\section*{Contact resistance: sensitivities and heat partition}

\subsection*{Premises and conventions}

Model: an indium-gallium-zinc oxide transistor with Mo electrodes, reduced to one contact.

\begin{itemize}
\item The electrode covers the oxide from the front edge $x=0$ to the far edge $x=d$. The contact width is $W$.
\item The electrode is an equipotential, taken as the zero of potential.
\item The oxide under the electrode is a sheet of uniform sheet resistance $R_s$. Its potential $V(x)$ depends on $x$ alone.
\item The interface is ohmic, with uniform contact resistivity $\rho_c$. The current density through it is $V/\rho_c$.
\item $I(x)$ is the sheet current along $+x$. The current $I_0$ enters at the front edge, and none leaves at the far edge: $I(0)=I_0$, $I(d)=0$.
\item $\rho_c$, $R_s$, $d$ and $W$ are independent parameters. The state is steady.
\end{itemize}

Ohm's law in the sheet and charge conservation give
\begin{equation}
\frac{dV}{dx}=-\frac{R_s}{W}\,I,\qquad
\frac{dI}{dx}=-\frac{W}{\rho_c}\,V .
\end{equation}
Eliminating $V$ gives
\begin{equation}
\frac{d^2I}{dx^2}=\frac{I}{L_T^2},\qquad
L_T=\sqrt{\frac{\rho_c}{R_s}},\qquad u=\frac{d}{L_T}.
\end{equation}
With the two boundary conditions,
\begin{equation}
I(x)=I_0\,\frac{\sinh[(d-x)/L_T]}{\sinh u},\qquad
V(x)=\frac{I_0\sqrt{\rho_cR_s}}{W}\,\frac{\cosh[(d-x)/L_T]}{\sinh u}.
\end{equation}
The contact resistance is defined at the front edge:
\begin{equation}
R_c=\frac{V(0)}{I_0}=\frac{\sqrt{\rho_cR_s}}{W}\,\coth u .
\end{equation}

Wanted: the logarithmic sensitivities
\begin{equation}
S_\rho=\left(\frac{\partial\ln R_c}{\partial\ln\rho_c}\right)_{R_s,d,W},\qquad
S_R=\left(\frac{\partial\ln R_c}{\partial\ln R_s}\right)_{\rho_c,d,W},
\end{equation}
and the fractions of the Joule heat released at the interface and in the sheet.

\subsection*{Wrong attempt (contains an error)}

\textbf{The sensitivities and the conclusion in this subsection are wrong.}

Take the logarithm of the contact resistance:
\begin{equation}
\ln R_c=\tfrac12\ln\rho_c+\tfrac12\ln R_s-\ln W+\ln\coth\frac{d}{L_T}.
\end{equation}
The last term contains the length $d$ and the transfer length $L_T$. Treat it as a constant when $\rho_c$ or $R_s$ varies. Then
\begin{equation}
S_\rho^{\text{wrong}}=\tfrac12,\qquad S_R^{\text{wrong}}=\tfrac12 .
\end{equation}
Identify the sensitivities with the heat fractions. Conclusion: interface and sheet each release half of the heat, whatever the contact length.

\subsection*{The symptom}

\textbf{Short contact.} For $u\to0$, $\coth u\to1/u$, so
\begin{equation}
R_c\to\frac{\sqrt{\rho_cR_s}}{W}\,\frac{L_T}{d}=\frac{\rho_c}{Wd}.
\end{equation}
This is the resistance of an interface of area $Wd$ under uniform current density. It is proportional to $\rho_c$ and independent of $R_s$. The sensitivities must tend to 1 and 0. The wrong attempt gives $\tfrac12$ and $\tfrac12$.

\textbf{Change of form.} Since $\sqrt{\rho_cR_s}=\rho_c/L_T=R_sL_T$, the same resistance can be written in three ways:
\begin{equation}
R_c=\frac{\sqrt{\rho_cR_s}}{W}\coth u=\frac{\rho_c}{WL_T}\coth u=\frac{R_sL_T}{W}\coth u .
\end{equation}
With $L_T$ frozen, the three forms give three different pairs $(S_\rho,S_R)$:
\begin{equation}
\left(\tfrac12,\tfrac12\right),\qquad(1,0),\qquad(0,1).
\end{equation}
A partial derivative of one function cannot depend on how the function is written. The procedure is faulty.

\textbf{A test that misses the fault.} Multiply $\rho_c$ and $R_s$ by a common factor $\lambda$. Then $L_T$ stays put and $R_c$ is multiplied by $\lambda$. Hence
\begin{equation}
S_\rho+S_R=1 .
\end{equation}
All three wrong pairs satisfy this sum rule. Passing it does not establish the individual sensitivities.

\subsection*{The faulty line}

The fault is the instruction to treat $\ln\coth(d/L_T)$ as a constant. From $L_T=\sqrt{\rho_c/R_s}$,
\begin{equation}
\left(\frac{\partial\ln L_T}{\partial\ln\rho_c}\right)_{R_s}=\tfrac12,\qquad
\left(\frac{\partial\ln L_T}{\partial\ln R_s}\right)_{\rho_c}=-\tfrac12 .
\end{equation}
If $\rho_c$ changes while $L_T$ is held, $R_s=\rho_c/L_T^2$ must change by the same factor. The wrong attempt holds $R_s$ in the prefactor and $L_T$ in the hyperbolic cotangent. These two conditions contradict each other.

A consistent derivative at fixed $L_T$ exists, but it answers another question:
\begin{equation}
\left(\frac{\partial\ln R_c}{\partial\ln\rho_c}\right)_{L_T,d,W}=1=S_\rho+S_R .
\end{equation}
It describes a joint change of both parameters.

\subsection*{Mended derivation: sensitivities}

Differentiate the last term too. With $\sinh u\cosh u=\tfrac12\sinh2u$,
\begin{equation}
\frac{d}{du}\ln\coth u=-\frac{1}{\sinh u\cosh u}=-\frac{2}{\sinh2u}.
\end{equation}
Since $u=d\sqrt{R_s/\rho_c}$,
\begin{equation}
\frac{\partial u}{\partial\ln\rho_c}=-\frac u2,\qquad
\frac{\partial u}{\partial\ln R_s}=+\frac u2 .
\end{equation}
The chain rule adds $+u/\sinh2u$ to the first sensitivity and $-u/\sinh2u$ to the second:
\begin{equation}
\boxed{\;S_\rho=\frac12+\frac{u}{\sinh2u},\qquad
S_R=\frac12-\frac{u}{\sinh2u}\;}
\end{equation}

\textbf{Same result from another form.} Start from $R_c=\rho_c\coth(u)/(WL_T)$. At fixed $\rho_c$ and $d$,
\begin{equation}
\left(\frac{\partial\ln R_c}{\partial\ln L_T}\right)_{\rho_c,d,W}=-1+\frac{2u}{\sinh2u}.
\end{equation}
The explicit factor $\rho_c$ contributes 1 to $S_\rho$ and 0 to $S_R$. Adding the changes through $L_T$,
\begin{equation}
S_\rho=1+\tfrac12\left(-1+\frac{2u}{\sinh2u}\right),\qquad
S_R=0-\tfrac12\left(-1+\frac{2u}{\sinh2u}\right).
\end{equation}
These are the boxed expressions. The dependence on form has gone.

\textbf{Limits.} Put $g(u)=u/\sinh2u$. The series
\begin{equation}
\frac{1}{g(u)}=\frac{\sinh2u}{u}=2\sum_{n=0}^{\infty}\frac{(2u)^{2n}}{(2n+1)!}
\end{equation}
has positive coefficients, so $g$ falls steadily from $\tfrac12$ at $u\to0$ to 0 at $u\to\infty$. Hence $S_\rho$ falls from 1 to $\tfrac12$, and $S_R$ rises from 0 to $\tfrac12$. The wrong pair is the long-contact limit. For small $u$ the series also gives
\begin{equation}
S_R=\frac{u^2}{3}+O(u^4).
\end{equation}

The two sensitivities start near 1 and 0 for a short contact and approach the wrong attempt's value $\tfrac12$ from opposite sides as the contact gets longer. The curves are the boxed $S_\rho$ and $S_R$ against $u=d/L_T$, the only parameter on which they depend.

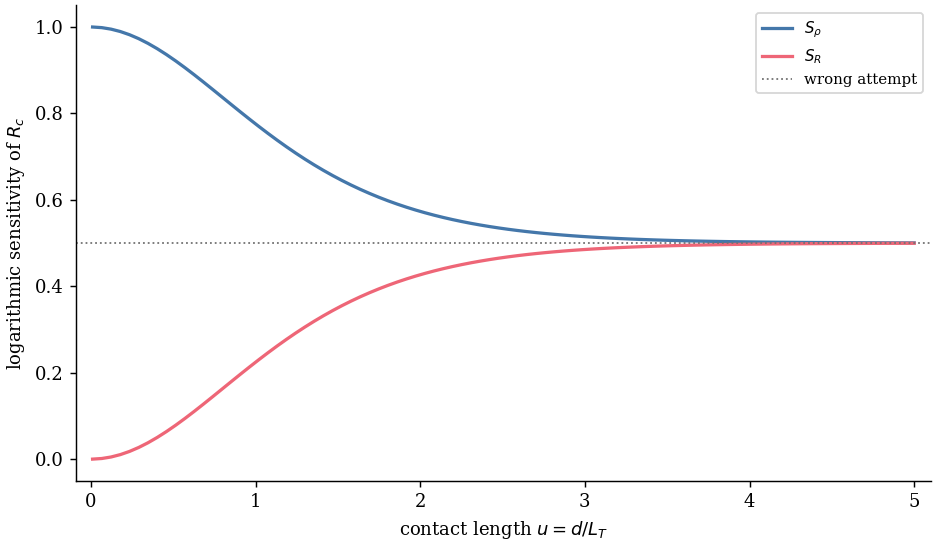

\begin{center}
\begin{tabular}{cccc}
$u$ & $S_\rho$ & $S_R$ & $\coth u$\\
\hline
$1/4$ & 0.980 & 0.020 & 4.083\\
$1/2$ & 0.925 & 0.075 & 2.164\\
$1$ & 0.776 & 0.224 & 1.313\\
$2$ & 0.573 & 0.427 & 1.037\\
$4$ & 0.503 & 0.497 & 1.001
\end{tabular}
\end{center}

\subsection*{Mended derivation: heat}

The heat released per unit time in the sheet and at the interface is
\begin{equation}
P_R=\int_0^d\frac{R_s}{W}I^2\,dx,\qquad
P_\rho=\int_0^d\frac{W}{\rho_c}V^2\,dx .
\end{equation}
From the two first-order equations,
\begin{equation}
-\frac{d(VI)}{dx}=\frac{R_s}{W}I^2+\frac{W}{\rho_c}V^2 .
\end{equation}
Integrate from 0 to $d$ and use $I(d)=0$:
\begin{equation}
P_R+P_\rho=V(0)I_0=I_0^2R_c=\frac{I_0^2R_sL_T}{W}\coth u .
\end{equation}
Insert the profiles into the difference. The integrand contains $\cosh^2-\sinh^2=1$, so
\begin{equation}
P_\rho-P_R=\frac{I_0^2R_s}{W\sinh^2u}\int_0^d dx=\frac{I_0^2R_s\,d}{W\sinh^2u}.
\end{equation}
Divide by the sum:
\begin{equation}
\frac{P_\rho-P_R}{P_\rho+P_R}=\frac{u}{\sinh u\cosh u}=\frac{2u}{\sinh2u}.
\end{equation}
The two fractions add to 1, hence
\begin{equation}
\frac{P_\rho}{P_\rho+P_R}=\frac12+\frac{u}{\sinh2u}=S_\rho,\qquad
\frac{P_R}{P_\rho+P_R}=\frac12-\frac{u}{\sinh2u}=S_R .
\end{equation}

\subsection*{Why sensitivities equal heat fractions}

Write the total heat as a functional of the sheet current, using $V=-(\rho_c/W)\,I'$:
\begin{equation}
P[I]=\frac1W\int_0^d\left(R_sI^2+\rho_cI'^2\right)dx .
\end{equation}
Vary $I$ by $\eta(x)$ with $\eta(0)=\eta(d)=0$. After integration by parts the first variation is
\begin{equation}
\delta P=\frac2W\int_0^d\left(R_sI-\rho_cI''\right)\eta\,dx=0,
\end{equation}
because the true current obeys $\rho_cI''=R_sI$.

Now change $\rho_c$ slightly at fixed $I_0$ and $R_s$. The current profile changes, but both its end values stay fixed. The profile change therefore has no first-order effect on $P$. The explicit factor remains:
\begin{equation}
\frac{\partial P}{\partial\rho_c}=\frac1W\int_0^dI'^2\,dx=\frac{P_\rho}{\rho_c}.
\end{equation}
Since $P=I_0^2R_c$, this says $S_\rho=P_\rho/P$. The same argument for $R_s$ gives $S_R=P_R/P$.

Thus the \emph{current profile} may be frozen in the heat functional, by stationarity. The \emph{transfer length} may not be frozen in the closed formula for $R_c$.

\subsection*{Where a fixed transfer length is right}

Differentiate with respect to the contact length. Here $\rho_c$ and $R_s$ are fixed, so $L_T$ is fixed as well:
\begin{equation}
\left(\frac{\partial\ln R_c}{\partial\ln d}\right)_{\rho_c,R_s,W}=-\frac{2u}{\sinh2u}=-(S_\rho-S_R).
\end{equation}
The slope of $\ln R_c$ against $\ln d$ therefore fixes the heat partition. The wrong pair would make this slope zero at every length, against $R_c\to\rho_c/(Wd)$ for a short contact.

\subsection*{Size of the error in the model transistor}

Assumed parameters: $\rho_c=$ 5000 $\Omega\,\mu\mathrm{m}^2$ and $R_s=$ 20000 $\Omega$ per square. Given conditions: $d=$ 400 nm, $W=$ 10 $\mu$m, $I_0=$ 10 $\mu$A. All results below belong to this model.

The transfer length is 500 nm, so $u=$ 0.800. The contact resistance is 1510 $\Omega$.

\begin{center}
\begin{tabular}{lcc}
 & mended & wrong\\
\hline
$S_\rho$ & 0.837 & $1/2$\\
$S_R$ & 0.163 & $1/2$\\
interface heat (nW) & 126 & 75.3\\
sheet heat (nW) & 24.6 & 75.3
\end{tabular}
\end{center}

Each sensitivity is off by $g(u)=$ 0.337. The slip understates the interface heat by 40.2\% and overstates the sheet heat by 206\%, each relative to its mended value.

\textbf{Halving the contact resistivity.} Keep $R_s$, $d$ and $W$. Then $u$ grows by $\sqrt2$, and
\begin{equation}
\frac{R_c(\rho_c/2)}{R_c(\rho_c)}=\frac{1}{\sqrt2}\,\frac{\coth(\sqrt2\,u)}{\coth u}.
\end{equation}
The new resistance is 871 $\Omega$. The wrong exponent $\tfrac12$ predicts 1060 $\Omega$, which is 22.2\% too high.

Check: the mean exponent over this step is
\begin{equation}
\bar S=\frac{\ln[R_c(\rho_c/2)/R_c(\rho_c)]}{\ln(1/2)} .
\end{equation}
Its value is 0.789. It lies between $S_\rho$ at the start, 0.837, and $S_\rho$ at the end, 0.738, as the monotonic fall of $g$ requires.

\textbf{Inferring the contact resistivity.} Let $R_s$, $d$ and $W$ be known. To first order,
\begin{equation}
\frac{\delta\rho_c}{\rho_c}=\frac{1}{S_\rho}\,\frac{\delta R_c}{R_c}.
\end{equation}
A given uncertainty of 5\% in $R_c$ becomes 5.98\% in $\rho_c$. The slip gives 10\%.

\textbf{Length beyond which the slip stays within a tolerance.} Require $g(u)$ below a given tolerance of 0.01. Since $g$ falls steadily, the condition is $u>u_*$ with $g(u_*)$ equal to the tolerance. The root is $u_*=$ 3.24, or a contact length of 1.62 $\mu$m in the model.

\subsection*{Two exercises}

\textbf{1.} At what contact length does the sheet release one quarter of the heat?

\emph{Solution.} $S_R=\tfrac14$ requires $\sinh2u=4u$. The positive root is $u=$ 1.09. With the assumed parameters, $d=$ 544 nm. The wrong pair admits no such length.

\textbf{2.} Halve $\rho_c$ and double $R_s$ at fixed $d$ and $W$. How does $R_c$ change?

\emph{Solution.} The product $\rho_cR_s$ is unchanged, $L_T$ is halved and $u$ is doubled. With $\tanh2u=2\tanh u/(1+\tanh^2u)$,
\begin{equation}
\frac{R_c'}{R_c}=\frac{\tanh u}{\tanh2u}=\frac{1+\tanh^2u}{2}.
\end{equation}
For the model contact this ratio is 0.720. The wrong pair predicts 1, because its two equal exponents cancel.